\section*{Electron counting for N and F in $\mathrm{HfO_2}$ with oxygen vacancies}

\subsection*{1. Premises and notation}

All densities are numbers per unit film volume. Write
\begin{equation}
v=[V_{\mathrm O}],\qquad n=[N_{\mathrm O}],\qquad f=[F_{\mathrm O}],\qquad g=[F_{\mathrm i}]
\end{equation}
for oxygen vacancies in all charge states, N on oxygen sites, F on oxygen sites and interstitial F.

\begin{enumerate}
\item The ions have closed shells: $\mathrm{Hf^{4+}}$, $\mathrm{O^{2-}}$, $\mathrm{N^{3-}}$, $\mathrm{F^-}$.
\item All Hf sites are filled by Hf. The point defects are the four above. Hydrogen from $\mathrm{NH_3}$ has left the film, until Section 7 relaxes this.
\item The film as a whole is neutral and holds no charge from electrodes or interfaces.
\item Each vacancy has one orbital level for two electrons. The first electron has energy $\varepsilon$, the second $\varepsilon+U$.
\item The highest closed-shell states, N $2p$ states included, lie at $E_v$. The lowest states outside closed shells and vacancy levels lie at $E_c$. Both vacancy energies lie between them:
\begin{equation}
E_v<\varepsilon<E_c,\qquad E_v<\varepsilon+U<E_c .
\label{eq:order}
\end{equation}
\item Electrons take the arrangement of lowest energy. Defects do not shift each other's levels, and carriers outside the vacancies sit at $E_c$ or $E_v$.
\end{enumerate}

\emph{Full compensation} means: no electron in a vacancy level, none at $E_c$, no hole at $E_v$.

\subsection*{2. Counting the excess electrons}

Let $S$ be the density of oxygen sites. Stoichiometry of the site lattice gives $S/2$ Hf sites. Every oxygen site holds O, N, F or nothing, so
\begin{equation}
n_{\mathrm{Hf}}=\frac S2,\qquad n_{\mathrm{O}}=S-v-n-f,\qquad n_{\mathrm{N}}=n,\qquad n_{\mathrm{F}}=f+g .
\label{eq:sites}
\end{equation}

Compare the valence electrons that each neutral atom brings with those its closed-shell ion holds:
\begin{center}
\begin{tabular}{lccc}
atom & brings & ion holds & surplus\\ \hline
Hf & 4 & 0 & $+4$\\
O & 6 & 8 & $-2$\\
N & 5 & 8 & $-3$\\
F & 7 & 8 & $-1$
\end{tabular}
\end{center}

Since the film is neutral, it contains as many electrons as its neutral atoms bring. The density $Q$ of electrons left after all shells are closed is therefore
\begin{equation}
Q=4n_{\mathrm{Hf}}-2n_{\mathrm O}-3n_{\mathrm N}-n_{\mathrm F}.
\end{equation}
Insert \eqref{eq:sites}:
\begin{align}
Q&=2S-2(S-v-n-f)-3n-(f+g)\\
&=2v+2n+2f-3n-f-g\\
&=2v+f-n-g .
\label{eq:Q}
\end{align}
The site density $S$ cancels. A negative $Q$ means that electrons are missing from the closed shells.

\emph{The same count by charge.} The effective charge of a defect is its ionic charge minus that of the ion which belongs on the site, in units of the elementary charge. With the vacancy level empty,
\begin{equation}
V_{\mathrm O}:\ 0-(-2)=+2,\quad
F_{\mathrm O}:\ -1-(-2)=+1,\quad
N_{\mathrm O}:\ -3-(-2)=-1,\quad
F_{\mathrm i}:\ -1 .
\end{equation}
Their sum weighted by density is $2v+f-n-g=Q$. Neutrality requires $Q$ further electrons to balance it, in agreement with \eqref{eq:Q}.

\subsection*{3. Where the excess electrons go}

Let $y_0,y_1,y_2$ be the densities of vacancies holding 0, 1, 2 electrons, $c$ the density of electrons at $E_c$ and $h$ that of holes at $E_v$. Then
\begin{equation}
y_0+y_1+y_2=v,\qquad y_1+2y_2+c-h=Q .
\label{eq:constraints}
\end{equation}
The energy relative to empty vacancy levels and closed shells is
\begin{equation}
W=\varepsilon y_1+(2\varepsilon+U)y_2+E_c c-E_v h .
\end{equation}

Three moves keep \eqref{eq:constraints} and lower $W$ by \eqref{eq:order}:
\begin{itemize}
\item An electron at $E_c$ drops into a vacancy with room. The change is $\varepsilon-E_c<0$ or $\varepsilon+U-E_c<0$.
\item A vacancy electron fills a hole. The change is $E_v-\varepsilon<0$ or $E_v-\varepsilon-U<0$.
\item An electron at $E_c$ fills a hole. The change is $E_v-E_c<0$.
\end{itemize}
At the minimum no such move is left. Hence $c>0$ requires full vacancies and $h=0$, which gives $Q=2v+c>2v$. Likewise $h>0$ requires empty vacancies and $c=0$, which gives $Q=-h<0$. The three cases are
\begin{equation}
\begin{aligned}
Q<0:&\quad h=-Q,\quad c=0,\quad y_1=y_2=0;\\
0\le Q\le 2v:&\quad h=c=0,\quad y_1+2y_2=Q;\\
Q>2v:&\quad h=0,\quad c=Q-2v=f-n-g,\quad y_2=v .
\end{aligned}
\label{eq:cases}
\end{equation}

\subsection*{4. The compensation rule}

If compensation is full, then $y_1=y_2=c=h=0$, and \eqref{eq:constraints} gives $Q=0$. Conversely, $Q=0$ falls under the middle case of \eqref{eq:cases}: $c=h=0$ and $y_1+2y_2=0$. Both terms are non-negative, so both vanish. Full compensation is thus equivalent to $Q=0$:
\begin{equation}
\boxed{\,2[V_{\mathrm O}]+[F_{\mathrm O}]=[N_{\mathrm O}]+[F_{\mathrm i}]\,}
\label{eq:rule}
\end{equation}
Here $[V_{\mathrm O}]$ counts the vacancies that remain after N and F have taken their sites.

\emph{Nitrogen.} Without F the rule reads $n=2v$: two substitutional N atoms per remaining vacancy. Each N on an oxygen site accepts one electron, and a neutral vacancy holds two.

\emph{Fluorine in a vacancy.} A neutral vacancy holds two electrons. A neutral F atom entering it closes its shell with one of them:
\begin{equation}
V_{\mathrm O}^{0}+F^{0}\longrightarrow F_{\mathrm O}^{+}+e^- .
\end{equation}
In the count, $v\to v-1$ and $f\to f+1$ change $Q$ by $-2+1=-1$. The level of that site is gone, and one donor electron remains to be compensated. By \eqref{eq:cases} it goes to another vacancy with room, or to $E_c$ if there is none.

\emph{Fluorine between the sites.} A neutral F atom that becomes $F_{\mathrm i}^-$ changes $Q$ by $-1$ too. It removes no level. If it later moves into a vacancy, $Q$ changes by $-2+1+1=0$: the move conserves excess electrons while the room for them, $2v$, falls by 2.

\emph{Fluorine in vacancies alone.} Start from $v_0$ neutral vacancies without N, and let $f\le v_0$ of them be filled by F. Then
\begin{equation}
Q=2(v_0-f)+f=2v_0-f\ge v_0>0 .
\end{equation}
Filling vacancies with F cannot by itself give full compensation. At $f=v_0$ all vacancy levels are gone and $c=v_0$.

\subsection*{5. Partial compensation and the sign of $U$}

Take $0\le Q\le 2v$. With $c=h=0$, substitute $y_1=Q-2y_2$ into the energy:
\begin{equation}
W=\varepsilon(Q-2y_2)+(2\varepsilon+U)y_2=\varepsilon Q+Uy_2 .
\label{eq:WU}
\end{equation}
The conditions $y_1\ge0$, $y_2\ge0$ and $y_0=v-Q+y_2\ge0$ bound $y_2$:
\begin{equation}
\max(0,\,Q-v)\le y_2\le \frac Q2 .
\end{equation}
$W$ is linear in $y_2$, so its minimum lies at an end of this range.

For $U<0$ the upper end applies:
\begin{equation}
y_2=\frac Q2,\qquad y_1=0,\qquad y_0=v-\frac Q2=\frac{n+g-f}{2}.
\label{eq:Uneg}
\end{equation}
Without F, $y_0=n/2$: every pair of N atoms empties one vacancy level completely.

For $U>0$ the lower end applies:
\begin{equation}
y_2=\max(0,\,Q-v),\qquad y_1=Q-2y_2,\qquad y_0=\max(v-Q,\,0).
\label{eq:Upos}
\end{equation}
Without F, $Q=2v-n$ and $y_0=\max(n-v,0)$. For $n\le v$ each N atom takes one electron from a different vacancy and none is emptied. For $v<n\le 2v$ each further N atom empties one. At $n=2v$ both signs of $U$ give $y_0=v$, as \eqref{eq:rule} demands.

For $U>0$ the fraction of empty vacancies stays at zero until $n=v$. The figure shows this fraction, $y_0/v$, against $n/v$ for both signs of $U$, without F. For $U<0$ it rises linearly from the first N atom on, and the two curves meet again at full compensation, $n=2v$.

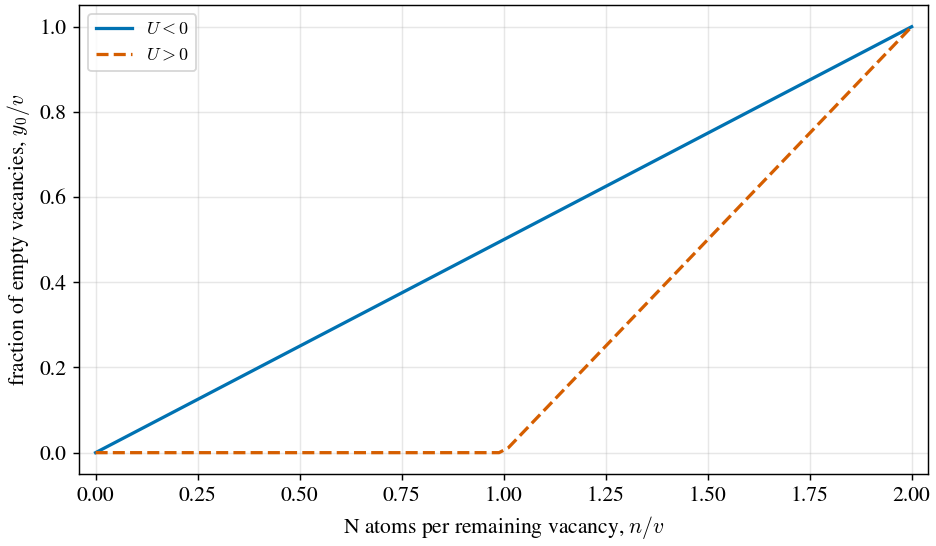

\subsection*{6. How nitrogen enters from $\mathrm{NH_3}$}

At full compensation, the rule links the final densities. The number of electrons removed during nitridation depends on what leaves the film. Consider two reactions, written with effective charges.

\emph{Exchange}, with water leaving:
\begin{equation}
2\,\mathrm{NH_3}+3\,O_{\mathrm O}\longrightarrow 2\,N_{\mathrm O}^{-}+V_{\mathrm O}^{2+}+3\,\mathrm{H_2O}.
\label{eq:exchange}
\end{equation}
Three oxygen sites become two N sites and one vacancy, and the charges add to zero. Per N atom, $v$ rises by $1/2$ and $n$ by 1, so
\begin{equation}
\Delta Q=2\cdot\tfrac12-1=0 .
\end{equation}
Exchange creates the vacancies that its N atoms compensate. It removes no electron that was there before.

\emph{Filling}, with hydrogen leaving:
\begin{equation}
2\,\mathrm{NH_3}+3\,V_{\mathrm O}^{0}\longrightarrow 2\,N_{\mathrm O}^{-}+V_{\mathrm O}^{2+}+3\,\mathrm{H_2}.
\label{eq:filling}
\end{equation}
Three neutral vacancies hold six electrons. Two N atoms take three each, fill two of the sites and leave the third vacancy empty. Per N atom, $v$ falls by 1 and $n$ rises by 1, so
\begin{equation}
\Delta Q=-2-1=-3 .
\end{equation}

Start from $v_0$ neutral vacancies and no N or F, so that $Q=2v_0$. Let the density $a$ of N enter by filling and $b$ by exchange. Then
\begin{equation}
n_1=a+b,\qquad v_1=v_0-a+\frac b2,\qquad Q_1=2v_1-n_1=2v_0-3a .
\label{eq:nh3}
\end{equation}
Full compensation by N alone requires $a=2v_0/3$, whatever $b$ is.

Next let a density $\varphi$ of neutral F atoms enter. A fraction $s$ fills vacancies and the rest becomes interstitial:
\begin{equation}
f_2=s\varphi,\qquad g_2=(1-s)\varphi,\qquad v_2=v_1-s\varphi .
\end{equation}
The excess is then
\begin{equation}
Q_2=2(v_1-s\varphi)+s\varphi-n_1-(1-s)\varphi=Q_1-\varphi .
\end{equation}
Each F atom lowers $Q$ by one wherever it sits. Full compensation requires
\begin{equation}
\varphi=Q_1=2v_0-3a,\qquad\text{subject to}\qquad s\varphi\le v_1 .
\label{eq:phi}
\end{equation}

\subsection*{7. Hydrogen left behind}

Let a density $p$ of hydrogen stay in the film as interstitial protons. A neutral H atom brings one electron and the proton holds none, so its surplus is $+1$. Equation \eqref{eq:Q} becomes $Q=2v+f+p-n-g$, and the rule becomes
\begin{equation}
2[V_{\mathrm O}]+[F_{\mathrm O}]+[H_{\mathrm i}^+]=[N_{\mathrm O}]+[F_{\mathrm i}] .
\end{equation}
Each retained proton cancels the effect of one substitutional N atom.

\subsection*{8. Numerical illustration: $\mathrm{HfO_2}$ nitrided in $\mathrm{NH_3}$}

The film is a model with assumed densities and $p=0$. The assumed initial density of neutral vacancies is $v_0=$ 0.3 nm$^{-3}$. The assumed N densities are $a=$ 0.12 nm$^{-3}$ by filling and $b=$ 0.1 nm$^{-3}$ by exchange. Neutral F atoms follow, with an assumed fraction $s=$ 0.5 going into vacancies.

\emph{After $\mathrm{NH_3}$.} Equation \eqref{eq:nh3} gives $n_1=$ 0.220 nm$^{-3}$, $v_1=$ 0.230 nm$^{-3}$ and $Q_1=$ 0.240 nm$^{-3}$. Since $0<Q_1<2v_1$, all excess electrons sit in vacancy levels, on average 1.04 per vacancy. Their distribution follows from \eqref{eq:Uneg} and \eqref{eq:Upos}, where $Q_1>v_1$ holds:
\begin{center}
\begin{tabular}{lccc}
in nm$^{-3}$ & $y_0$ & $y_1$ & $y_2$\\ \hline
$U<0$ & 0.110 & 0 & 0.120\\
$U>0$ & 0 & 0.220 & 0.0100
\end{tabular}
\end{center}

\emph{After F.} Equation \eqref{eq:phi} asks for $\varphi=$ 0.240 nm$^{-3}$. The densities at each stage are:
\begin{center}
\begin{tabular}{lccccc}
in nm$^{-3}$ & $[V_{\mathrm O}]$ & $[N_{\mathrm O}]$ & $[F_{\mathrm O}]$ & $[F_{\mathrm i}]$ & $Q$\\ \hline
start & 0.3 & 0 & 0 & 0 & 0.600\\
after $\mathrm{NH_3}$ & 0.230 & 0.220 & 0 & 0 & 0.240\\
after F & 0.110 & 0.220 & 0.120 & 0.120 & 0
\end{tabular}
\end{center}

Check with \eqref{eq:rule}: the left side $2[V_{\mathrm O}]+[F_{\mathrm O}]$ is 0.340 nm$^{-3}$ and the right side $[N_{\mathrm O}]+[F_{\mathrm i}]$ is 0.340 nm$^{-3}$. The remaining vacancies are all empty.

With $s=1$ the same $\varphi$ would exceed the available vacancy density $v_1$. In this model film, full compensation therefore needs part of the fluorine on interstitial sites.